\section*{Pattern shift on miscut Si(111): the derivative at a cusp}

\subsection*{1. Setting and conventions}

\paragraph{Wafer.} Model Si(111) wafer, miscut $\alpha=4^\circ$, growing from SiH$_4$ at 1000~$^\circ$C. A shallow buried-layer edge crosses the surface. The edge runs perpendicular to the plane of the miscut, so the problem is two-dimensional.

\paragraph{Axes.} $x$ lies along the wafer surface in the plane of the miscut, $z$ along the outward wafer normal. The surface is $z=h(x,t)$.

\paragraph{Angles.} The signed slope angle is $\theta=\arctan h_x$, where $h_x=\partial h/\partial x$. The angle of the local surface from the (111) terraces is
\begin{equation}
\varphi=\alpha+\theta .
\label{eq:angle}
\end{equation}
The direction of $+x$ is chosen so that $\alpha>0$: going along $+x$, the surface climbs the staircase of terraces. Derivatives with respect to angle are per radian.

\paragraph{Shift ratio.} Let $H$ be the thickness grown on the flat surface, measured along $z$, and $\Delta x$ the displacement of the surface edge from the buried edge. Then
\begin{equation}
s=\frac{\Delta x}{H},
\end{equation}
and $s<0$ means a shift towards $-x$.

\paragraph{Rate model.} Terraces grow along their own normal at the rate $G$. Steps advance over the lower terrace at the speed $v$, independent of their spacing. A surface inclined at $\varphi$, with $|\varphi|<\pi/2$, then rises along the terrace normal at $G+v|\tan\varphi|$. Multiplication by $\cos\varphi$ gives the normal growth rate
\begin{equation}
R(\varphi)=G\cos\varphi+v\,|\sin\varphi| .
\label{eq:rate}
\end{equation}
Assumed values: $G=6$~nm/s and $v=4$~nm/s. The shifts below are therefore results of the model.

\paragraph{Edge and film.} The initial edge is
\begin{equation}
f(x)=\frac{d}{2}\tanh\frac{x}{w},
\label{eq:edge}
\end{equation}
with height $d=100$~nm and length $w=2000$~nm. Its steepest slope is $d/(2w)$, an angle of $1.43^\circ$. The film thickness is $H=5000$~nm.

\subsection*{2. Wrong attempt}

\textbf{This section is wrong. It ends in a wrong answer.}

The wafer is a (111) wafer, so take the derivative at $\varphi=0$. The rate is even in $\varphi$, so a centred difference gives
\begin{equation}
R'(0)=\lim_{\varepsilon\to0}\frac{R(\varepsilon)-R(-\varepsilon)}{2\varepsilon}=0
\qquad\text{(wrong)} .
\label{eq:wrong}
\end{equation}
The shift ratio follows as
\begin{equation}
s=-\frac{R'(0)}{R(0)}=0,\qquad \Delta x=0
\qquad\text{(wrong)} .
\end{equation}
Conclusion of the attempt: the surface edge stands straight above the buried edge, and the next mask needs no offset.

\subsection*{3. The symptom}

An edge that does not shift has the form $h=R(\alpha)t+f(x)$. Each part of it rises along $z$ at the same rate, whatever its slope. Test this on two small facets of the same wafer, tilted by $\theta=\pm1^\circ$.

The rate along $z$ is the normal rate divided by $\cos\theta$:
\begin{equation}
h_t=\frac{R(\alpha+\theta)}{\cos\theta} .
\label{eq:vertical}
\end{equation}
\begin{itemize}
\item $\theta=+1^\circ$, hence $\varphi=5^\circ$: $h_t=6.327$~nm/s.
\item $\theta=-1^\circ$, hence $\varphi=3^\circ$: $h_t=6.202$~nm/s.
\end{itemize}
The rates differ. The facet that rises towards $+x$ gains height on the one that falls, so the profile cannot stay in place. This contradicts $s=0$.

\subsection*{4. The faulty line}

The faulty line is Eq.~(\ref{eq:wrong}). At $\varphi=0$ the one-sided slopes of Eq.~(\ref{eq:rate}) are
\begin{equation}
R'(0^+)=+v,\qquad R'(0^-)=-v .
\label{eq:onesided}
\end{equation}
They differ, so $R$ has a cusp there and $R'(0)$ does not exist. The centred difference still has a limit, because it averages the two slopes:
\begin{equation}
\tfrac12\left[R'(0^+)+R'(0^-)\right]=0 .
\end{equation}
A limit of the centred difference is not yet a derivative.

The point of evaluation is wrong as well. The flat wafer has $\theta=0$, which by Eq.~(\ref{eq:angle}) is $\varphi=\alpha$, not $\varphi=0$. At $\varphi=\alpha>0$ the rate is smooth.

Two smooth branches cross at $\varphi=0$, and the rate $R(\varphi)$ follows the upper one on each side, which makes the cusp. The branches are plotted against the angle from the terraces for $G=6$~nm/s and $v=4$~nm/s. The horizontal line through the crossing has the zero slope of the centred difference and follows neither branch, while the wafer at $\alpha=4^\circ$ lies on the rising branch, away from the cusp.

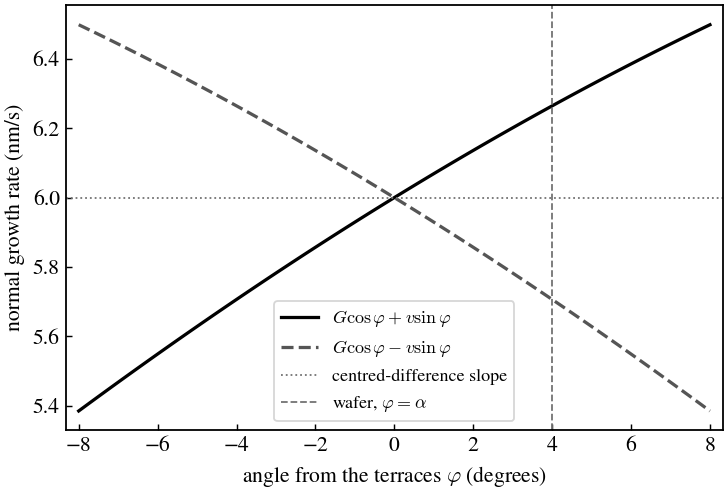

\subsection*{5. Mended derivation}

\paragraph{Step 1: evolution law.} Write $p=h_x=\tan\theta$. Equation~(\ref{eq:vertical}) becomes
\begin{equation}
h_t=F(p),\qquad F(p)=R(\alpha+\arctan p)\sqrt{1+p^2} .
\label{eq:F}
\end{equation}

\paragraph{Step 2: expansion.} Let $R$ be twice continuously differentiable around $\alpha$. With $\arctan p=p+O(p^3)$ and $\sqrt{1+p^2}=1+p^2/2+O(p^4)$,
\begin{equation}
F(p)=R(\alpha)+R'(\alpha)\,p+\tfrac12\left[R(\alpha)+R''(\alpha)\right]p^2+o(p^2) .
\label{eq:expansion}
\end{equation}
The cusp would break this step: at $\alpha=0$ the linear term has no single coefficient.

\paragraph{Step 3: shallow edge.} To first order in the slope,
\begin{equation}
h_t=R(\alpha)+R'(\alpha)\,h_x ,
\end{equation}
with the solution
\begin{equation}
h(x,t)=R(\alpha)\,t+f\bigl(x+R'(\alpha)\,t\bigr) .
\label{eq:solution}
\end{equation}
The profile keeps its shape and moves by $\Delta x=-R'(\alpha)t$ while the flat surface grows by $H=R(\alpha)t$. Hence
\begin{equation}
\boxed{\;s=-\frac{1}{R}\,\frac{dR}{d\theta}\bigg|_{\theta=0}=-\frac{R'(\alpha)}{R(\alpha)}\;}
\label{eq:result}
\end{equation}
Premises: a shallow edge, and a rate that is differentiable at the wafer orientation.

\paragraph{Step 4: the model rate.} For $\varphi>0$, Eq.~(\ref{eq:rate}) reads $R=G\cos\varphi+v\sin\varphi$, so
\begin{equation}
R'(\alpha)=v\cos\alpha-G\sin\alpha .
\end{equation}
Define $\beta$ by $\tan\beta=v/G$. Division of numerator and denominator by $G\cos\alpha$ gives
\begin{equation}
s=-\frac{\tan\beta-\tan\alpha}{1+\tan\beta\tan\alpha}=-\tan(\beta-\alpha) .
\label{eq:tan}
\end{equation}

\paragraph{Step 5: the quadratic term.} On this branch $R''=-R$, so the quadratic term in Eq.~(\ref{eq:expansion}) vanishes. In fact the addition theorems turn Eq.~(\ref{eq:F}) into
\begin{equation}
F(p)=R(\alpha)+R'(\alpha)\,p
\end{equation}
without remainder. In this model Eq.~(\ref{eq:solution}) therefore holds at finite slope, provided that $\alpha+\theta>0$ everywhere on the profile. The steepest angle of the edge, $1.43^\circ$, is smaller than $\alpha=4^\circ$. The condition is met for rising and for falling edges alike, and both shift by the same amount.

\subsection*{6. Check in crystal axes}

Take $X$ along the terraces and $Z$ along their normal. A surface $Z=\zeta(X,t)$ with $\zeta_X>0$ obeys
\begin{equation}
\zeta_t=G+v\,\zeta_X ,
\end{equation}
so it is carried rigidly by the vector $(-v,\,G)\,t$. The angle between this vector and the terrace normal is $\beta$.

The wafer axes are $\mathbf e_x=(\cos\alpha,\sin\alpha)$ and $\mathbf e_z=(-\sin\alpha,\cos\alpha)$. Projection gives
\begin{equation}
\Delta x=(-v\cos\alpha+G\sin\alpha)\,t,\qquad
H=(v\sin\alpha+G\cos\alpha)\,t .
\end{equation}
Their ratio is Eq.~(\ref{eq:tan}), obtained here without a derivative of $R$. The sign is confirmed too: the edge moves towards $-x$, down the staircase, as the steps do.

\subsection*{7. Size of the error}

The rate on the flat wafer is $R(\alpha)=6.26$~nm/s, and the film takes 798~s. The angle is $\beta=33.7^\circ$. Equation~(\ref{eq:tan}) gives
\begin{equation}
s=-0.570,\qquad \Delta x=sH=-2851\ \text{nm} .
\end{equation}
The wrong attempt gave zero, so it misses the whole shift. A mask placed by it lies 2851~nm from the surface edge, more than the edge length $w=2000$~nm.

\paragraph{A half-repair.} Suppose the right-hand slope at the cusp is used, together with the rate at the cusp. Then
\begin{equation}
s_+=-\frac{R'(0^+)}{R(0)}=-\frac{v}{G}=-\tan\beta=-0.667 .
\end{equation}
The sign is now right, but the wafer orientation is still missing: $\beta$ stands where $\beta-\alpha$ belongs. The shift comes out too large in magnitude by 483~nm, or 16.9\,\% of the correct shift.

\begin{center}
\begin{tabular}{lrr}
Derivative taken & $s$ & $\Delta x$ (nm)\\
\hline
centred difference at the cusp (wrong) & $0$ & $0$\\
right-hand slope at the cusp (wrong) & $-0.667$ & $-3333$\\
derivative at the wafer orientation & $-0.570$ & $-2851$
\end{tabular}
\end{center}

\subsection*{8. What the cusp does on an unmiscut wafer}

Set $\alpha=0$. The evolution law of the model is then
\begin{equation}
h_t=G+v\,|h_x| .
\end{equation}
\begin{itemize}
\item Rising edge, $h_x>0$: $h=Gt+f(x+vt)$, so $s=-v/G$.
\item Falling edge, $h_x<0$: $h=Gt+f(x-vt)$, so $s=+v/G$.
\end{itemize}
One wafer, two ratios. A shallow trench has a falling wall on its left and a rising wall on its right. The walls approach each other, and until contours of equal depth meet, the trench narrows by
\begin{equation}
\Delta L=-\frac{2v}{G}\,H .
\end{equation}
The midpoint between symmetric walls stays in place. This is what the zero of the centred difference describes: the mean of two opposite edge shifts, not the shift of either edge.

\paragraph{Rule.} First locate the wafer orientation on the curve $R(\varphi)$. If the left and right slopes agree there, use Eq.~(\ref{eq:result}). If they differ, treat rising and falling edges separately, each with its own one-sided slope.